# Screw dislocation ahead of a mode III crack: limits and scaling

**Model.** The crack occupies $x<0$, $y=0$ in an isotropic, linear elastic body, and its front and the dislocation line lie along $z$. One screw dislocation sits at $x=r$, $y=0$. I count $b>0$ for the sign that a load $K>0$ drives away from the tip, and I hold the remote $K$ fixed. Forces are per unit length, positive away from the tip.

## What dimensions give

In linear antiplane elasticity I can scale displacements and in-plane lengths independently. Then $\mu$, $b$, $K$ and $r$ form a single group, $K\sqrt r/(\mu b)$. Any force balance without friction must therefore lie at $r_0=c\,(\mu b/K)^2$, with $c$ a pure number. A friction stress $\tau$ adds one group, $\mu b\tau/K^2$.

## Fixing the numbers

With $\zeta=x+iy$, I write $\sigma_{yz}+i\sigma_{xz}=G(\zeta)$. Traction-free faces require $\mathrm{Re}\,G=0$ on the crack, which

$$G=\frac{K}{\sqrt{2\pi\zeta}}+\frac{\mu b}{2\pi}\sqrt{\frac{r}{\zeta}}\,\frac{1}{\zeta-r}$$

satisfies. The second term has the dislocation's pole at $r$ and falls off as $\zeta^{-3/2}$, so it leaves the remote $K$ unchanged. As $\zeta\to0$ the coefficient of $1/\sqrt{2\pi\zeta}$ becomes

$$k=K-\frac{\mu b}{\sqrt{2\pi r}} .$$

For the force I remove the dislocation's own field $\mu b/[2\pi(\zeta-r)]$. What remains of the second term at $r$ is $(\mu b/2\pi)\,\frac{d}{d\zeta}\sqrt{r/\zeta}\,\big|_{r}=-\mu b/(4\pi r)$. The Peach–Koehler force $b\sigma_{yz}$ is then

$$f=\frac{Kb}{\sqrt{2\pi r}}-\frac{\mu b^2}{4\pi r},\qquad f=0\ \text{at}\ r_0=\frac{\mu^2b^2}{8\pi K^2}.$$

So $c=1/(8\pi)$. In terms of $r_0$,

$$k=K\left(1-2\sqrt{r_0/r}\right),\qquad f=\frac{K^2}{\mu}\left(2\sqrt{r_0/r}-2r_0/r\right).$$

Check: $f=(K^2-k^2)/(2\mu)$. At $r_0$ this demands $|k|=K$, and indeed $k=-K$: the tip shear is reversed there. Since $df/dr>0$ at $r_0$, the balance is unstable.

## Small and large $r$, without friction

- **$r\ll r_0$:** $f=-\frac{\mu b^2}{4\pi r}\left(1-\sqrt{r/r_0}\right)$ and $k=-\frac{\mu b}{\sqrt{2\pi r}}\left(1-\tfrac12\sqrt{r/r_0}\right)$. The image force pulls the dislocation in.
- **$r\gg r_0$:** $f=\frac{Kb}{\sqrt{2\pi r}}\left(1-\sqrt{r_0/r}\right)$, while $k$ tends to $K$ with correction $-\mu b/\sqrt{2\pi r}$. The load pushes it out.

The force changes sign at $r_0$, but $k$ changes sign at $4r_0$. There $f$ has its maximum, $K^2/(2\mu)$.

Because $r_0\propto K^{-2}$, at fixed $r$ a small $K$ gives the first regime and a large $K$ the second. Raising $\mu$ or $b$ acts like lowering $K$.

## Adding friction

I let the dislocation move, without inertia, when $|f|>\tau b$. Outward motion from $r$ then needs

$$K>K_{\rm out}(r)=\frac{\mu b}{\sqrt{8\pi r}}+\tau\sqrt{2\pi r}.$$

The two terms are equal at $r_\times=\mu b/(4\pi\tau)$:

- **$r\ll r_\times$:** $K_{\rm out}=\frac{\mu b}{\sqrt{8\pi r}}(1+r/r_\times)$, set by the image.
- **$r\gg r_\times$:** $K_{\rm out}=\tau\sqrt{2\pi r}\,(1+r_\times/r)$, set by friction.

The minimum, at $r_\times$, is $K_f=\sqrt{2\mu b\tau}$. Below $K_f$ there is no outward motion from any $r$. Above it, outward motion starts beyond $r_{\rm in}$ and stops at $r_{\rm out}$:

$$r_{\rm in,out}=\frac{4r_0}{(1\pm k_a/K)^2},\qquad k_a=\sqrt{K^2-K_f^2},$$

with the plus sign for $r_{\rm in}$. The tip intensity after arrest at $r_{\rm out}$ is $k_a$.

With $\varphi=\tfrac12\mu b\tau/K^2$, the limits in load are:

- **$K\gg K_f$:** $r_{\rm in}\simeq r_0(1+2\varphi)$, $r_{\rm out}\simeq\frac{K^2}{2\pi\tau^2}(1-2\varphi)$ and $k_a\simeq K(1-2\varphi)$. To leading order the arrest distance contains neither $\mu$ nor $b$.
- **$K=K_f(1+\delta)$, $0<\delta\ll1$:** $r_{\rm out}\simeq r_\times(1+2\sqrt{2\delta})$ and $k_a\simeq K_f\sqrt{2\delta}\,(1+\delta/4)$.

## Tungsten numbers

From the room-temperature constants listed by Blaschke, $C_{11}=$ 522.39 GPa, $C_{12}=$ 204.37 GPa and $C_{44}=$ 160.58 GPa, I get $C_{44}/[\tfrac12(C_{11}-C_{12})]=$ 1.010; isotropy means 1. I set $\mu=C_{44}$. Choosing $(C_{11}-C_{12})/2$ instead multiplies $r_0$ by 0.981.

I take $K=$ 0.2 MPa√m, with assumed $b=$ 0.27 nm and assumed $\tau=$ 100 MPa. The lengths and loads below belong to this model.

| Quantity | Value |
|---|---|
| Frictionless balance $r_0$ | 1.87 nm |
| Zero of $k$, $4r_0$ | 7.48 nm |
| Start of outward motion $r_{\rm in}$ | 2.10 nm |
| Arrest $r_{\rm out}$ | 566 nm |
| Arrest, large-$K$ formula | 568 nm |
| Image–friction crossover $r_\times$ | 34.5 nm |
| Threshold $K_f$ | 0.0931 MPa√m |
| Tip intensity after arrest $k_a$ | 0.177 MPa√m |

If I start the dislocation at an assumed core cutoff of 0.5 nm, it lies inside $r_0$ and is pulled back to the tip. Driving it out from there needs $K_{\rm out}=$ 0.392 MPa√m, of which friction contributes 0.0056 MPa√m. A dislocation between $r_{\rm in}$ and $r_{\rm out}$ travels to $r_{\rm out}$ at the present load and leaves the tip with $k_a/K=$ 0.885.

The load $K_{\rm out}$ needed for outward motion is plotted against $r$, together with its image and friction terms, for $\mu=$ 160.58 GPa, $b=$ 0.27 nm and $\tau=$ 100 MPa. It follows the image term close to the tip and the friction term far away, with its minimum at $r_\times$ where the two terms cross. The horizontal line at the applied $K=$ 0.2 MPa√m cuts the curve at $r_{\rm in}$ and $r_{\rm out}$, and between them the dislocation moves outward.

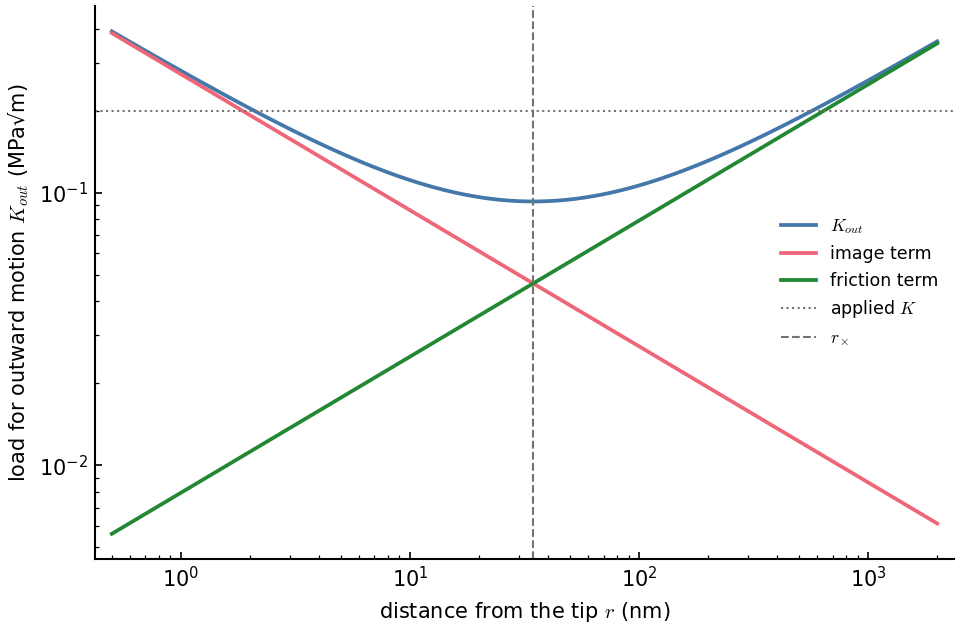

